# A gyrator from two switch sets and a delay line

## Problem

**Lecturer.** A CMOS circulator for 1 GHz contains a two-port with ends A and B. At each end, four switches connect a differential port to a differential line, either straight or crossed. The clock frequency is $f_m=$ 333 MHz and the clock period is $T_m=1/f_m$.

Let $s(t)$ be a square wave of period $T_m$, equal to $+1$ in the first half of the period and $-1$ in the second. The polarity at A is $s_A(t)=s(t)$. The polarity at B lags by a quarter period: $s_B(t)=s(t-T_m/4)$.

The line has delay $\tau=T_m/4$ and characteristic impedance $Z_0=$ 50 Ω, which is also the reference impedance of the ports. The model assumes a lossless, dispersionless line and switches that act instantly, without resistance or capacitance.

1. Find $\tau$ and the line's total series inductance and shunt capacitance.
2. Derive the transmission in both directions, and evaluate it at 1 GHz and 0.7 GHz.
3. The line turns out 15 ps too long. Find the loss at the carrier, the strongest sideband, and a clock setting that removes all sidebands.
4. The two-port is closed into a ring with three lines, each a quarter wavelength long at 1 GHz. The ring has a transmitter port 1, an antenna port 2 and a receiver port 3. Find the leakage from 1 to 3 at 1 GHz, for the nominal line and for the long line with its corrected clock.

Phasors vary as $e^{+j\omega t}$. With $v$ the port voltage and $i$ the current into the two-port, the incident and outgoing waves are
$$a=\frac{v+Z_0i}{2\sqrt{Z_0}},\qquad b=\frac{v-Z_0i}{2\sqrt{Z_0}} .$$

## Solution

### 1. The line

**Student.** The delay is a quarter of the clock period. Where do inductance and capacitance come in?

**Lecturer.** A lossless line with total inductance $L$ and total capacitance $C$ has $Z_0=\sqrt{L/C}$ and $\tau=\sqrt{LC}$. Multiply and divide these:
$$L=Z_0\tau,\qquad C=\tau/Z_0 .$$

**Student.** Then $T_m=1/($333 MHz$)=$ 3003.0 ps and $\tau=$ 750.75 ps. The inductance is 50 Ω × 750.75 ps = 37.5 nH. The capacitance is 750.75 ps / 50 Ω = 15.0 pF.

### 2. Transmission in both directions

**Student.** Before any transmission, I doubt the match. A switch that keeps reversing the connection should reflect something.

**Lecturer.** Follow the voltage and current through the switches at A. Crossing the wires reverses both, so on the line side
$$v_L=s_Av_A,\qquad i_L=s_Ai_A .$$
The wave launched into the line is therefore
$$\frac{v_L+Z_0i_L}{2\sqrt{Z_0}}=s_Aa_A .$$
The wave arriving at A from the line is
$$\frac{v_L-Z_0i_L}{2\sqrt{Z_0}}=s_Ab_A .$$
Multiply the second relation by $s_A$ and use $s_A^2=1$: the outgoing wave $b_A$ is $s_A$ times the arriving wave. It contains no part of the simultaneous $a_A$, so A is matched in either switch position. The same argument holds at B.

**Student.** So a wave is multiplied by one polarity, waits for $\tau$, and is multiplied by the other:
$$b_B(t)=s_B(t)\,s_A(t-\tau)\,a_A(t-\tau),$$
$$b_A(t)=s_A(t)\,s_B(t-\tau)\,a_B(t-\tau).$$
But the hardware is the same at both ends and the line is reciprocal. The direction shouldn't matter.

**Lecturer.** The clocks distinguish the ends, because B lags A. Put in $\tau=T_m/4$. From A to B,
$$s_B(t)\,s_A(t-T_m/4)=s(t-T_m/4)^2=1 .$$
From B to A, the delay of the line and the lag of the clock add:
$$s_A(t)\,s_B(t-T_m/4)=s(t)\,s(t-T_m/2)=-1 .$$
The last step uses $s(t-T_m/2)=-s(t)$, which holds because the two halves of the period are equal and opposite. Hence
$$b_B(t)=a_A(t-T_m/4),\qquad b_A(t)=-a_B(t-T_m/4).$$

**Student.** Those equations contain no clock waveform at all. Yet a square wave multiplying a 1 GHz tone makes new frequencies. I can't accept that they vanish.

**Lecturer.** They exist on the line. Expand the clock:
$$s(t)=\sum_{m\ \mathrm{odd}}c_m\,e^{j2\pi mf_mt},\qquad c_m=\frac{2}{j\pi m}.$$
The line carries tones at $f+mf_m$ with odd $m$. The two with $m=\mp1$ lie at 667 MHz and 1333 MHz, and each carries the fraction $4/\pi^2=$ 0.405 of the power. There is no term $m=0$, so nothing travels at the original frequency.

**Student.** And the second switch set shifts them all again, by $kf_m$ with odd $k$.

**Lecturer.** Yes, and the phases decide what survives. Going from A to B, the tone $m$ gains the extra phase factor $e^{-jm\pi/2}$ on the line, and the lagging clock at B contributes $c_ke^{-jk\pi/2}$. For a total shift $p=m+k$, the amplitude is
$$e^{-jp\pi/2}\sum_{m\ \mathrm{odd}}c_m\,c_{p-m}.$$
The sum is the Fourier coefficient number $p$ of $s^2=1$. It equals 1 for $p=0$ and 0 for every other $p$.

**Student.** In the other direction, the lagging clock comes first. Tone $m$ gets $e^{-jm\pi/2}$ from the clock and once more from the line. Together that is $e^{-jm\pi}=-1$ for every odd $m$.

**Lecturer.** So the whole sum changes sign, and the sidebands cancel as before. This also shows what the line must do: delay all the tones $f+mf_m$ equally. With that premise, the scattering matrix in the order A, B is
$$S=e^{-j\theta}\begin{pmatrix}0&-1\\1&0\end{pmatrix},\qquad \theta=2\pi f\,\frac{T_m}{4}=\frac{\pi f}{2f_m}.$$
The signal frequency enters through the common phase $\theta$ alone. The magnitudes are 1 and the two directions differ by a factor $-1$ at every $f$.

**Student.** A minus sign on a differential port is a matter of which wire I call positive. I could swap the wires at B and remove it.

**Lecturer.** Swapping them reverses both $a_B$ and $b_B$, so both off-diagonal elements change sign. Their ratio stays $-1$.

**Student.** Then the numbers are:

| Frequency | $\theta$ | Phase, A to B | Phase, B to A |
|---|---|---|---|
| 1 GHz | 270.27° | −270.27° | −90.27° |
| 0.7 GHz | 189.19° | −189.19° | −9.19° |

### 3. A line that is too long

**Student.** All this rests on the delay being exactly a quarter period. Mine is $\tau'=T_m/4+\delta$ with $\delta=$ 15 ps. Does the cancellation collapse?

**Lecturer.** Put $\tau'$ into the same products. From A to B you get $s(t-T_m/4)\,s(t-T_m/4-\delta)$. From B to A you get $s(t)\,s(t-T_m/2-\delta)=-s(t)\,s(t-\delta)$. Apart from a time shift and the sign, both are
$$q(t)=s(t)\,s(t-\delta).$$
This function is $-1$ for a time $\delta$ after each clock transition and $+1$ otherwise. There are two transitions per period, so its mean is
$$q_0=1-\frac{4\delta}{T_m}.$$

**Student.** The ratio $4\delta/T_m$ is 4 × 15 ps / 3003.0 ps = 0.0200. The carrier loss is $-20\log_{10}q_0=$ 0.175 dB in both directions. Where has the missing power gone?

**Lecturer.** Since $q^2=1$, the total power is conserved, and the fraction $1-q_0^2=$ 0.0396 is in sidebands. The function $q$ has period $T_m/2$, so they lie at $f+2nf_m$. Their amplitudes, relative to the incident wave, follow from the interval where $q$ departs from $+1$:
$$|q_n|=\left|\frac{2}{T_m}\int_0^{\delta}(-2)\,e^{-j4\pi nt/T_m}\,dt\right|=\frac{2}{\pi |n|}\left|\sin\frac{2\pi n\delta}{T_m}\right| .$$
Because $|\sin nx|\le |n|\,|\sin x|$, no sideband exceeds those with $n=\pm1$.

**Student.** Those have amplitude 0.0200, or −34.0 dB. They are at 334 MHz and 1666 MHz, well separated from the carrier. So a filter around 1 GHz settles the matter.

**Lecturer.** Look at $n=-3$. Its frequency is $f-6f_m=-$998 MHz, and in a real signal that is a tone at 998 MHz. It lies 2 MHz from the carrier, with a level of −34.0 dB.

**Student.** Then I delay the clock at B by the same 15 ps. The wave arrives late, and the switches wait for it.

**Lecturer.** Let the extra clock lag be $\varepsilon$. From A to B, the two square waves are misaligned by $\delta-\varepsilon$. From B to A, the misalignment is $\delta+\varepsilon$, since there the lag and the delay add. Your choice $\varepsilon=\delta$ cures the first direction and doubles the error in the second, where the carrier loss becomes $-20\log_{10}(1-8\delta/T_m)=$ 0.354 dB.

**Student.** So one direction wants $\varepsilon=\delta$ and the other wants $\varepsilon=-\delta$. No lag serves both.

The misalignments $\delta-\varepsilon$ from A to B and $\delta+\varepsilon$ from B to A give the two carrier losses plotted here against the extra lag $\varepsilon$, with $\delta=$ 15 ps and the clock held at 333 MHz. Each loss vanishes at its own lag, where the other is 0.354 dB. The curves cross only at $\varepsilon=0$, where both directions lose 0.175 dB.

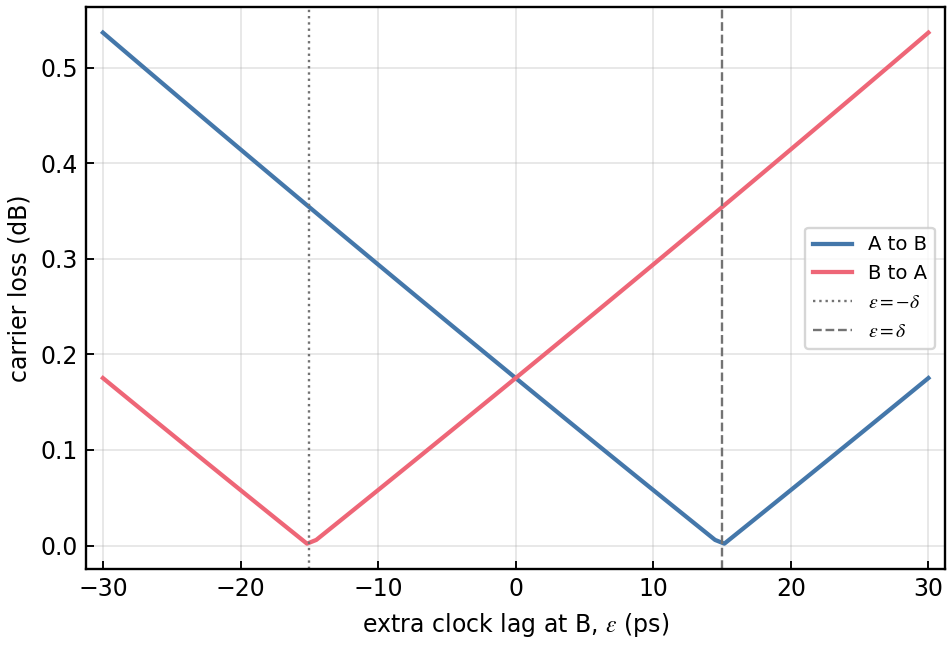

**Lecturer.** Change the period instead. Choose $T_m'=4\tau'$, and keep the lag at a quarter of the new period. The derivation in part 2 then applies with $T_m'$ in place of $T_m$, and every sideband vanishes in both directions. The new clock frequency is
$$f_m'=\frac{1}{4\tau'},$$
which is 1/(4 × 765.75 ps) = 326.5 MHz.

### 4. The ring

**Student.** A gyrator has two ports and a circulator has three. How does a sign difference send the transmitter's power to the antenna and none to the receiver?

**Lecturer.** Connect quarter-wave lines from node 1 to node 2 and from node 2 to node 3. Connect the third from node 1 to end A of the gyrator, and tie end B to node 3. Each external port is in parallel with its node, and all lines have impedance $Z_0$.

The third line and the gyrator form one matched branch. Its transmission from 1 to 3 is $e^{-j(\theta+\pi/2)}=e^{-j\psi}$, and from 3 to 1 it is $-e^{-j\psi}$, with
$$\psi=\theta-\frac{3\pi}{2}.$$

**Student.** Isn't $\psi$ zero? The clock runs at a third of the carrier.

**Lecturer.** Three times 333 MHz is 999 MHz, so $\psi=$ 0.270°. Keep it in the formulas.

Parallel connections call for admittances. A two-port with scattering matrix $S$ has the normalised admittance matrix $y=(1-S)(1+S)^{-1}$, defined by $Z_0I=yV$ with currents into the two-port. For the gyrator branch and for a quarter-wave line, this gives
$$y_G=\begin{pmatrix}j\tan\psi&\sec\psi\\-\sec\psi&j\tan\psi\end{pmatrix},\qquad y_Q=\begin{pmatrix}0&j\\j&0\end{pmatrix}.$$
Here $y_G$ is in the order 1, 3. Add the currents at each node:
$$Z_0I_1=j\tan\psi\,V_1+jV_2+\sec\psi\,V_3,$$
$$Z_0I_2=jV_1+jV_3,$$
$$Z_0I_3=-\sec\psi\,V_1+jV_2+j\tan\psi\,V_3 .$$

**Student.** I drive port 1 and load the others with $Z_0$, so $Z_0I_2=-V_2$ and $Z_0I_3=-V_3$. The second equation gives $V_2=-j(V_1+V_3)$. Put that into the third:
$$V_3=\frac{\sec\psi-1}{2+j\tan\psi}\,V_1 .$$
For $\psi=0$ the receiver voltage is zero!

**Lecturer.** And $V_2=-jV_1$ with $Z_0I_1=V_1$, so port 1 is matched and its power leaves at port 2. At $\psi=0$ the same equations with port 2 driven give $V_1=0$ and $V_3=-jV_2$. With port 3 driven they give $V_2=0$ and $V_1=-V_3$. The circulation is 1 → 2 → 3 → 1.

For $\psi\ne0$, insert $V_2$ and $V_3$ into the first equation and use $\sec^2\psi-\tan^2\psi=1$:
$$V_1+Z_0I_1=\frac{4(1+j\tan\psi)}{2+j\tan\psi}\,V_1 .$$
With $S_{k1}=2V_k/(V_1+Z_0I_1)$ for $k=2,3$, and $S_{11}=2V_1/(V_1+Z_0I_1)-1$, the results are
$$S_{31}=e^{-j\psi}\sin^2\frac{\psi}{2},\qquad S_{21}=-j\,e^{-j\psi/2}\cos\frac{\psi}{2},\qquad S_{11}=-\frac{j}{2}\,e^{-j\psi}\sin\psi .$$

**Student.** The squared magnitudes should add to 1. With $x=\psi/2$ they are $\sin^4x+\cos^2x+\sin^2x\cos^2x=\sin^2x+\cos^2x$. They do.

**Lecturer.** Now the two cases. The long line has $\theta=2\pi f\tau'$, because its corrected clock makes it an ideal gyrator with delay $\tau'$.

| At 1 GHz | Nominal line | Long line, corrected clock |
|---|---|---|
| Clock frequency | 333 MHz | 326.5 MHz |
| $\psi$ | 0.270° | 5.67° |
| Leakage 1 to 3, $20\log_{10}\lvert S_{31}\rvert$ | −105 dB | −52.2 dB |
| Reflection at 1, $20\log_{10}\lvert S_{11}\rvert$ | −52.5 dB | −26.1 dB |

**Student.** So the corrected clock removes the sidebands, but the leakage is larger than with the nominal line.

**Lecturer.** The two conditions are separate. The choice $\tau=T_m/4$ gives freedom from sidebands at every signal frequency. The choice $\psi=0$ gives zero leakage in this ring and ties the delay to the carrier: $f\tau=3/4$. Both are met at 1 GHz when $\tau=$ 750 ps and $f_m=f/3=$ 333.33 MHz.